# Residual metal after segregation gettering during cooling

A layer that binds a metal more strongly as the temperature falls lowers the equilibrium concentration of that metal in the adjoining wafer. The same fall in temperature slows the diffusion that carries the metal to the layer. The concentration left in the wafer after cooling follows from the competition between these two changes.

## 1. Premises and conventions

The wafer occupies $0<z<L$, with its front surface at $z=0$. A gettering layer of thickness $d$ adjoins it at $z=L$. The metal concentration in the wafer is $c(z,t)$, its mean over the thickness is $\bar C(t)$, and its value on the wafer side of the interface is $c_s(t)=c(L,t)$. Concentrations are numbers of atoms per volume, $T$ is the absolute temperature, and $k$ is Boltzmann's constant.

**P1.** The temperature is uniform and falls monotonically from $T_0$ at $t=0$. The cooling rate $R=-dT/dt$ is counted positive.

**P2.** The metal in the wafer stays dissolved and obeys Fick's law, with a diffusivity $D(T)$ that is independent of position and concentration.

**P3.** The layer is uniformly mixed and in local equilibrium with the wafer at the interface. Its total metal concentration is $Kc_s$, where the segregation coefficient $K(T)$ is independent of concentration. The two material functions have the Arrhenius forms

$$
D=D_0\,e^{-E_m/kT},\qquad K=K_0\,e^{H/kT}, \tag{1}
$$

with constant prefactors. The migration energy $E_m$ and the enthalpy $H$ needed to move a metal atom from the layer into the wafer are positive constants.

**P4.** No metal crosses the outer faces of the wafer and the layer. Writing the conserved amount per unit area as $LC_{\rm tot}$, we have

$$
L\bar C+dK c_s=LC_{\rm tot}. \tag{2}
$$

**P5.** At $t=0$ the wafer is uniform and in equilibrium with the layer.

The capacity of the layer relative to that of the wafer is $\rho(T)=Kd/L$. Solving (2) for the interface concentration gives

$$
c_s=C_{\rm eq}\left(1-\frac{\bar C}{C_{\rm tot}}\right),\qquad
C_{\rm eq}(T)\equiv\frac{C_{\rm tot}}{\rho(T)}=\frac{LC_{\rm tot}}{K_0d}\,e^{-H/kT}. \tag{3}
$$

In equilibrium $c_s=\bar C$, so the initial concentration is $C_{\rm tot}/(1+\rho_0)$, with $\rho_0=\rho(T_0)$.

**P6.** The layer is a strong sink, $\rho_0\gg1$, and the bracket in (3) is replaced by 1.

Under P6 the interface is held at $c_s=C_{\rm eq}(T)$, and the initial concentration is $C_{\rm eq}(T_0)$. Thus $C_{\rm eq}$ is the equilibrium concentration of the wafer, and its activation energy is $H$. Section 3 bounds the error that this replacement makes.

## 2. From diffusion to relaxation modes

By P2 and P4 the concentration obeys

$$
\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial z^2},\qquad
\left.\frac{\partial c}{\partial z}\right|_{z=0}=0,\qquad c(L,t)=c_s(t). \tag{4}
$$

The functions $\cos q_nz$, with $q_n=(2n+1)\pi/2L$ and $n=0,1,2,\dots$, have zero slope at the front and vanish at the interface. They form a complete orthogonal set on the wafer, and they do not depend on temperature. Define the mode amplitudes

$$
C_n(t)=(-1)^nq_n\int_0^Lc(z,t)\cos q_nz\,dz. \tag{5}
$$

Since $\int_0^L\cos q_nz\,dz=(-1)^n/q_n$, this normalisation makes every $C_n$ equal to $c$ when the profile is uniform.

To find how $C_n$ changes, differentiate (5), insert (4), and integrate twice by parts:

$$
\int_0^L\frac{\partial^2c}{\partial z^2}\cos q_nz\,dz
=\left[\frac{\partial c}{\partial z}\cos q_nz+q_nc\sin q_nz\right]_0^L
-q_n^2\int_0^Lc\cos q_nz\,dz .
$$

At $z=0$ both the slope of $c$ and the sine vanish. At $z=L$ the cosine vanishes and the sine equals $(-1)^n$. The boundary term is therefore $(-1)^nq_nc_s$, and $dC_n/dt=-Dq_n^2(C_n-c_s)$. In terms of the relaxation time $\tau=1/(Dq_0^2)$ of the slowest mode,

$$
\frac{dC_n}{dt}=-\frac{(2n+1)^2}{\tau}\,(C_n-c_s),\qquad
\tau=\tau_0\,e^{E_m/kT},\qquad \tau_0=\frac{4L^2}{\pi^2D_0}. \tag{6}
$$

The profile is recovered from its cosine series,

$$
c(z,t)=\sum_{n=0}^\infty\frac{2(-1)^n}{Lq_n}\,C_n(t)\cos q_nz ,
$$

and averaging this series over the thickness gives

$$
\bar C=\sum_{n=0}^\infty w_nC_n,\qquad w_n=\frac{8}{\pi^2(2n+1)^2},\qquad \sum_{n=0}^\infty w_n=1. \tag{7}
$$

The last equality is the case of a uniform profile.

With $c_s=C_{\rm eq}$ the amplitudes are uncoupled, and their equations differ by a constant factor in the rate. It is therefore enough to solve the problem of one relaxation mode,

$$
\frac{dC}{dt}=-\frac{C-C_{\rm eq}(t)}{\tau(t)},\qquad C(0)=C_{\rm eq}(T_0). \tag{8}
$$

Here $C$ stands for the slowest amplitude $C_0$. Both $1/\tau$ and $C_{\rm eq}$ decrease during cooling, with the activation energies $E_m$ and $H$ respectively.

## 3. Solution for any cooling schedule

Call the cooling *complete* if it is continued to a time $t_e$, finite or infinite, at which $T$ tends to zero. Introduce the variable

$$
u(t)=\int_t^{t_e}\frac{dt'}{\tau(t')}, \tag{9}
$$

and take a schedule for which this integral converges. The variable $u$ counts the relaxation times that remain before the end. It falls from $u_0=u(0)$ to zero as time advances.

Because $du/dt=-1/\tau$, equation (8) becomes

$$
\frac{dC}{du}=C-C_{\rm eq},\qquad\text{or}\qquad
\frac{d}{du}\left(Ce^{-u}\right)=-C_{\rm eq}\,e^{-u}.
$$

Integrating the second form from $u$ to $u_0$ and multiplying by $e^u$ gives

$$
C(u)=C(u_0)\,e^{-(u_0-u)}+\int_u^{u_0}C_{\rm eq}(u')\,e^{-(u'-u)}\,du'. \tag{10}
$$

The weights on the right are positive, and they add up to one. The concentration is thus a weighted mean of its initial value and of the earlier equilibrium values. The residual concentration $C_\infty$ after complete cooling is the value of (10) at $u=0$.

A second form follows on integrating (10) by parts. The boundary term at $u_0$ cancels the initial term, because $C(u_0)=C_{\rm eq}(u_0)$, and what remains is

$$
C(u)=C_{\rm eq}(u)+\int_u^{u_0}\frac{dC_{\rm eq}}{du'}\,e^{-(u'-u)}\,du'. \tag{11}
$$

Each decrement of the equilibrium concentration enters (11) multiplied by the fraction of it that has not yet relaxed. Three consequences follow from these two forms.

**Ordering.** A larger $u$ means an earlier time and a higher temperature, so $dC_{\rm eq}/du>0$. By (11), $C\ge C_{\rm eq}$, and by (8), $C$ then falls monotonically in time. For mode $n$ the exponent in (11) is multiplied by $(2n+1)^2$, which reduces the integral. At every time, therefore,

$$
C_0\ge C_1\ge C_2\ge\dots\ge C_{\rm eq}. \tag{12}
$$

**Ending the ramp early.** Suppose the schedule is followed down to a temperature $T_1$, where $u=u_1$, and the wafer is then quenched instantaneously, so that it keeps the value $C(u_1)$. Since $C$ falls in time, $C(u_1)\ge C_\infty$. Applying (10) to the omitted part of the schedule gives

$$
C_\infty=C(u_1)\,e^{-u_1}+\int_0^{u_1}C_{\rm eq}\,e^{-u}\,du\ \ge\ C(u_1)\,e^{-u_1}.
$$

The two inequalities combine to

$$
C_\infty\le C(u_1)\le e^{u_1}C_\infty. \tag{13}
$$

A ramp that ends at $u_1\ll1$ thus leaves the slowest mode with the residual of complete cooling, with a relative excess of at most $e^{u_1}-1$.

**Finite capacity of the layer.** Without P6, equation (10) holds for each mode with $c_s$ in place of $C_{\rm eq}$ and with $u$ multiplied by $(2n+1)^2$. By (7), $\bar C$ is then a weighted mean of the initial concentration and of earlier values of $c_s$, with weights fixed by the schedule. Equation (3) shows that $c_s\le C_{\rm eq}\le C_{\rm tot}/\rho_0$, and the initial concentration obeys the same upper bound. Hence $\bar C/C_{\rm tot}\le1/\rho_0$ throughout the cooling. Putting this back into (3) gives

$$
\left(1-\frac1{\rho_0}\right)C_{\rm eq}\le c_s\le C_{\rm eq}. \tag{14}
$$

The initial concentration lies between the same bounds at $T_0$. A weighted mean preserves such bounds, so the finite capacity lowers each amplitude, and the wafer mean, by a fraction of at most $1/\rho_0$ relative to the result under P6.

## 4. Locally exponential cooling

To evaluate (10) we need $C_{\rm eq}$ as a function of $u$. Both $C_{\rm eq}$ and $1/\tau$ are exponentials of $1/T$, whose time derivative is $R/T^2$. Choose a reference time $t_f$, at which the temperature is $T_f$ and the cooling rate is $R$, and add one premise.

**P7.** The inverse temperature follows its tangent at $t_f$:

$$
\frac1T=\frac1{T_f}+\frac{R}{T_f^2}\,(t-t_f). \tag{15}
$$

Equation (15) is itself a cooling schedule, with $t_e=\infty$. Section 5 shows that cooling at a constant rate gives the same residual in the limit of slow cooling.

Inserting (15) into (6) and (3) makes the relaxation rate and the equilibrium concentration exponential in time:

$$
\frac1{\tau(t)}=\frac{e^{-a(t-t_f)}}{\tau(T_f)},\qquad
C_{\rm eq}(t)=C_{\rm eq}(T_f)\,e^{-b(t-t_f)},
$$

$$
a=\frac{RE_m}{kT_f^2},\qquad b=\frac{RH}{kT_f^2}.
$$

The integral (9) is now elementary:

$$
u(t)=\frac{e^{-a(t-t_f)}}{a\,\tau(T_f)}=\frac1{a\,\tau(t)}.
$$

On the schedule (15) the ratio of the cooling rate to $T^2$ is constant, so $a$ and $b$ do not depend on the choice of $t_f$. We use this freedom to place $t_f$ where one relaxation time remains, $u(t_f)=1$. This requires $a\tau(T_f)=1$, or

$$
\boxed{\ \tau(T_f)=\frac{kT_f^2}{R\,E_m}\ } \tag{16}
$$

and defines the *freezing temperature* $T_f$. Since $d\tau/dt=a\tau$, it is also the temperature at which $d\tau/dt=1$.

With this choice $u=e^{-a(t-t_f)}$. Eliminating the time between $u$ and $C_{\rm eq}$ gives a power law,

$$
C_{\rm eq}=C_{\rm eq}(T_f)\,u^{p},\qquad p=\frac ba=\frac H{E_m}. \tag{17}
$$

Substitution into (10) at $u=0$ yields

$$
C_\infty=C_{\rm eq}(T_f)\left[u_0^{\,p}\,e^{-u_0}+\int_0^{u_0}u^p\,e^{-u}\,du\right]. \tag{18}
$$

**P8.** The cooling is slow, in the sense that it contains many relaxation times: $u_0\gg1$.

At fixed $T_0$, the quantity $u_0=1/[a\tau(T_0)]$ grows without bound as the cooling rate goes to zero. In this limit the first term of (18), which carries the initial condition, vanishes. The second becomes Euler's integral $\int_0^\infty u^pe^{-u}\,du=\Gamma(1+p)$. The residual concentration of one mode is therefore

$$
\boxed{\ C_\infty=\Gamma\!\left(1+\frac H{E_m}\right)C_{\rm eq}(T_f)\ } \tag{19}
$$

with $T_f$ given by (16). The starting temperature has dropped out.

The factor $\Gamma(1+p)$ is the mean of $u^p$ under the weight $e^{-u}$, and the mean of $u$ itself under this weight is 1. The function $u^p$ is strictly concave for $0<p<1$ and strictly convex for $p>1$. By Jensen's inequality, the residual lies below $C_{\rm eq}(T_f)$ if $H<E_m$, equals it if $H=E_m$, and lies above it if $H>E_m$.

## 5. Cooling at a constant rate

Now replace P7 by the linear ramp $T=T_0-Rt$, and keep (16) as the definition of $T_f$. Introduce

$$
x=\frac{E_m}{kT},\qquad x_f=\frac{E_m}{kT_f},\qquad A=\frac{E_m}{kR\tau_0}.
$$

Condition (16) reads $\tau_0e^{x_f}=E_m/(kRx_f^2)$, that is,

$$
x_f^2\,e^{x_f}=A. \tag{20}
$$

The left side increases from zero to infinity for positive $x_f$, so there is one positive root. Taking the square root gives $(x_f/2)\,e^{x_f/2}=\sqrt A/2$. In terms of the principal branch $W$ of the Lambert function, defined by $W(y)e^{W(y)}=y$,

$$
x_f=2\,W\!\left(\tfrac12\sqrt A\right),\qquad T_f=\frac{E_m}{kx_f}. \tag{21}
$$

On the ramp $dt=-dT/R=E_m\,dx/(kRx^2)$, so (9) becomes

$$
u=A\int_x^\infty\frac{e^{-y}}{y^2}\,dy=A\,\frac{\mathrm E_2(x)}{x}, \tag{22}
$$

where $\mathrm E_2(x)=\int_1^\infty e^{-xy}y^{-2}\,dy$ is the exponential integral of order 2. Measure the distance from the freezing point by $s=x-x_f$, and set $\varepsilon=1/x_f=kT_f/E_m$. Using (20) to eliminate $A$, we find

$$
u(s)=\int_s^\infty\frac{e^{-s'}}{(1+\varepsilon s')^2}\,ds',\qquad
C_{\rm eq}=C_{\rm eq}(T_f)\,e^{-ps}. \tag{23}
$$

Let $s_0$ and $s_1$ be the values of $s$ at $T_0$ and $T_1$. Changing the variable of integration in (11) to $s$ gives the concentration at the end of the ramp:

$$
\frac{C(T_1)}{C_{\rm eq}(T_f)}=e^{-ps_1}+p\int_{s_0}^{s_1}e^{-ps}\,e^{-[u(s)-u(s_1)]}\,ds. \tag{24}
$$

For complete cooling $s_1\to\infty$ and $u(s_1)\to0$, so that

$$
\frac{C_\infty}{C_{\rm eq}(T_f)}=p\int_{s_0}^\infty e^{-ps}\,e^{-u(s)}\,ds. \tag{25}
$$

Equations (24) and (25) rest on P1 to P6 and on the constant rate.

**The limit of slow cooling.** Let $R\to0$ at fixed $T_0$. By (20), $x_f\to\infty$, so $\varepsilon\to0$ and $s_0\to-\infty$. At each fixed $s$, equation (23) gives $u\to e^{-s}$.

To take the limit under the integral we need a bound that is independent of $\varepsilon$. For $s>0$ the integrand of (25) is at most $e^{-ps}$. For $s_0<s<0$ the denominator in (23) is at most 1 on the interval from $s$ to zero, so $u(s)\ge e^{-s}-1$, and the integrand is at most $\exp(1-ps-e^{-s})$. Both bounds are integrable. The dominated convergence theorem and the substitution $v=e^{-s}$ then give

$$
\frac{C_\infty}{C_{\rm eq}(T_f)}\ \longrightarrow\ p\int_0^\infty v^{p-1}e^{-v}\,dv=p\,\Gamma(p)=\Gamma(1+p).
$$

This proves (19) for the linear ramp in the limit $kT_f/E_m\to0$.

**The first correction.** Expand the denominator in (23) as $1-2\varepsilon s'+\dots$ and use $\int_s^\infty s'e^{-s'}ds'=(1+s)e^{-s}$. To first order in $\varepsilon$,

$$
u=e^{-s}\left[1-2\varepsilon(1+s)\right]=v-2\varepsilon v\,(1-\ln v),
$$

$$
e^{-u}=e^{-v}\left[1+2\varepsilon v\,(1-\ln v)\right].
$$

The term in $\varepsilon$ adds $2p\varepsilon\int_0^\infty v^pe^{-v}(1-\ln v)\,dv$ to (25). Differentiating Euler's integral with respect to $p$ shows that $\int_0^\infty v^pe^{-v}\ln v\,dv=\Gamma(1+p)\,\psi(1+p)$, where $\psi=\Gamma'/\Gamma$ is the digamma function. Hence, to first order,

$$
C_\infty=\Gamma(1+p)\,C_{\rm eq}(T_f)\left\{1+2p\,\frac{kT_f}{E_m}\,\bigl[1-\psi(1+p)\bigr]\right\}. \tag{26}
$$

## 6. The mean over the wafer

Return to P7 and P8. Mode $n$ relaxes $(2n+1)^2$ times faster than the slowest mode, so its remaining number of relaxation times is $u_n=(2n+1)^2u$. In this variable (17) reads

$$
C_{\rm eq}=C_{\rm eq}(T_f)\,(2n+1)^{-2p}\,u_n^{\,p},
$$

where $T_f$ is still the freezing temperature of the slowest mode. The steps from (17) to (19) apply unchanged and give

$$
C_{n,\infty}=(2n+1)^{-2p}\,\Gamma(1+p)\,C_{\rm eq}(T_f).
$$

Insert these amplitudes into (7). The sum of $m^{-\sigma}$ over odd $m$ is the Riemann function $\zeta(\sigma)$ less its even terms, which add up to $2^{-\sigma}\zeta(\sigma)$. With $\sigma=2+2p$,

$$
\bar C_\infty=S(p)\,\Gamma(1+p)\,C_{\rm eq}(T_f),\qquad
S(p)=\frac8{\pi^2}\left(1-2^{-2-2p}\right)\zeta(2+2p). \tag{27}
$$

Since $S(p)=\sum_nw_n(2n+1)^{-2p}$, this factor falls from 1 at $p=0$ toward $w_0=8/\pi^2$ at large $p$. The wafer mean thus differs from the one-mode result by a factor that is independent of the cooling rate.

For $p=1$ equation (27) can be checked without the mode expansion. In the variable $u$, the diffusion equation (4) is $-\partial c/\partial u=(4L^2/\pi^2)\,\partial^2c/\partial z^2$, and the interface value is $C_{\rm eq}(T_f)\,u$. The profile

$$
c=C_{\rm eq}(T_f)\left[u+\frac{\pi^2}{8}\left(1-\frac{z^2}{L^2}\right)\right]
$$

satisfies this equation and both boundary conditions. Its mean at $u=0$ is $(\pi^2/12)\,C_{\rm eq}(T_f)$. Equation (27), with $\Gamma(2)=1$ and $\zeta(4)=\pi^4/90$, gives the same value.

## 7. Design relations

Equations (3) and (27) combine to

$$
\bar C_\infty=S(p)\,\Gamma(1+p)\,\frac{LC_{\rm tot}}{K_0d}\,e^{-px_f}. \tag{28}
$$

The freezing condition (20) contains neither $K_0$ nor $d$. At fixed $L$ and $C_{\rm tot}$, the residual is therefore inversely proportional to the product $K_0d$.

The cooling rate enters through $x_f$. The logarithm of (20) is $x_f+2\ln x_f=\ln A$, so $dx_f/d\ln A=1/(1+2\varepsilon)$. Because $A$ is proportional to $1/(RL^2)$, differentiation of (28) at fixed $C_{\rm tot}$ gives

$$
\frac{\partial\ln\bar C_\infty}{\partial\ln R}=\frac{p}{1+2\varepsilon},\qquad
\frac{\partial\ln\bar C_\infty}{\partial\ln L}=1+\frac{2p}{1+2\varepsilon}. \tag{29}
$$

In the second relation, the first term comes from the relative capacity of the layer and the second from the diffusion time.

To reach a prescribed mean residual $C^*$, solve (28) for the freezing temperature and then (16) for the cooling rate:

$$
T_f^*=\frac{H}{k\,\ln\!\left[\dfrac{S(p)\,\Gamma(1+p)\,LC_{\rm tot}}{K_0d\,C^*}\right]},\qquad
R^*=\frac{kT_f^{*2}}{E_m\,\tau(T_f^*)}. \tag{30}
$$

By (29) a slower ramp leaves less metal, so $R^*$ is the largest rate that meets the target under P1 to P8.

## 8. Illustration: iron in silicon with a boron-doped back layer

Consider a model of iron in a silicon wafer of thickness $L$ = 200 µm, with a heavily boron-doped back layer of thickness $d$ = 10 µm. The total iron content corresponds to $C_{\rm tot}$ = 1.0 × 10¹³ cm⁻³. The wafer is equilibrated at $T_0$ = 1100 K, cooled at the constant rate $R$ = 0.03 K/s to $T_1$ = 600 K, and quenched. The ramp lasts 1.67 × 10⁴ s.

For the diffusion of iron we assume $D_0$ = 0.001 cm²/s and $E_m$ = 0.7 eV. The binding of iron in the boron-doped layer is represented by the assumed values $K_0$ = 0.02 and $H$ = 1.0 eV. These four parameters define the model, and the results below are those of the model.

**Freezing point.** Equation (6) gives $\tau_0$ = 0.162 s, so $A$ = 1.67 × 10⁶. From (21), $x_f$ = 9.77 and $T_f$ = 831 K, which makes $\varepsilon$ = 0.102. At this temperature both sides of (16) equal 2840 s. The segregation coefficient there is 2.30 × 10⁴, and (3) gives $C_{\rm eq}(T_f)$ = 8.68 × 10⁹ cm⁻³.

**Premises.** By (22) the cooling starts with $u_0$ = 15.3 relaxation times remaining, which is the quantity that P8 requires to be large. It ends with $u_1$ = 0.0106, so by (13) the quench raises the residual of the slowest mode by at most 1.06 % above that of complete cooling. The initial capacity ratio is $\rho_0$ = 38.2. By (14), the finite capacity of the layer lowers the residuals given below by at most 2.62 %.

**Residual of the slowest mode.** The ratio of the activation energies is $p$ = 1.43, and $\Gamma(1+p)$ = 1.27. The table compares (19) with the results for the linear ramp, whose integrals are evaluated numerically with $u$ from (22).

| Description | $C/C_{\rm eq}(T_f)$ | $C$ (cm⁻³) |
|---|---|---|
| Locally exponential cooling, (19) | 1.27 | 1.10 × 10¹⁰ |
| Linear ramp, first order in $\varepsilon$, (26) | 1.39 | 1.21 × 10¹⁰ |
| Linear ramp, complete cooling, (25) | 1.35 | 1.17 × 10¹⁰ |
| Linear ramp, quench at $T_1$, (24) | 1.36 | 1.18 × 10¹⁰ |

The closed form (19) lies 5.9 % below the integral (25) for complete cooling. Compared with a quench directly from $T_0$, which would leave 2.62 × 10¹¹ cm⁻³, the ramp to $T_1$ lowers the amplitude by a factor of 22.2. The final amplitude is nevertheless 296 times the equilibrium concentration at $T_1$.

Where during the cooling does the metal stop following equilibrium? The figure compares $C_{\rm eq}$ with the slowest amplitude from (10) and (17) in the limit $u_0\gg1$, for the locally exponential schedule (15) with $R$ = 0.03 K/s at $T_f$ = 831 K. As the temperature falls, from right to left, the amplitude first stays close to $C_{\rm eq}$, separates from it around $T_f$, and levels off toward the residual (19) of 1.10 × 10¹⁰ cm⁻³, while the equilibrium concentration continues to drop.

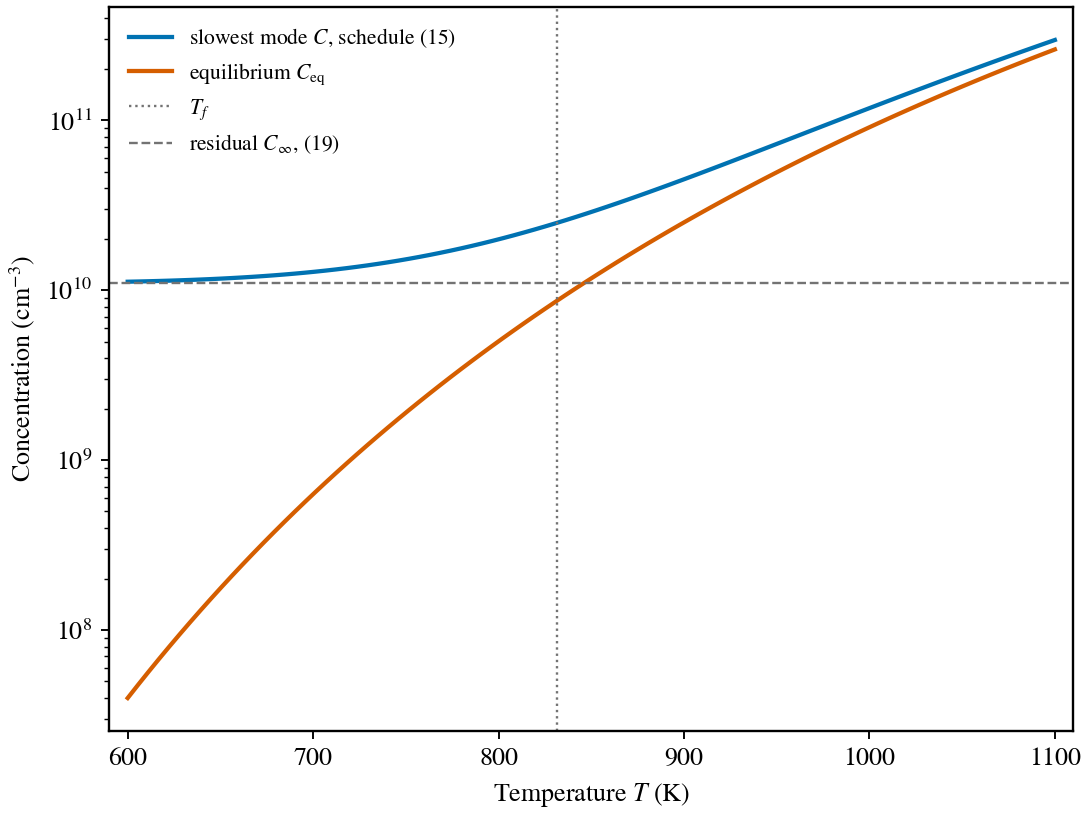

**Wafer mean.** The geometrical factor is $S(p)$ = 0.815, so (27) gives $\bar C_\infty$ = 8.95 × 10⁹ cm⁻³. For the linear ramp with the quench, (7) and (12) place the mean between $w_0C_0$ and $w_0C_0+(1-w_0)\,C_1$. The amplitude $C_1$ follows from (24) with $u$ multiplied by 9 and equals 9.06 × 10⁸ cm⁻³. The mean for this recipe therefore lies between 9.57 × 10⁹ and 9.74 × 10⁹ cm⁻³.

**Choice of rate.** By (29), the residual (28) varies locally as the power 1.19 of the cooling rate and as the power 3.37 of the wafer thickness. For a target of $C^*$ = 2.0 × 10⁹ cm⁻³, equation (30) requires a freezing temperature of 751 K and a cooling rate of 0.00857 K/s, which is slower than the original ramp by a factor of 3.50.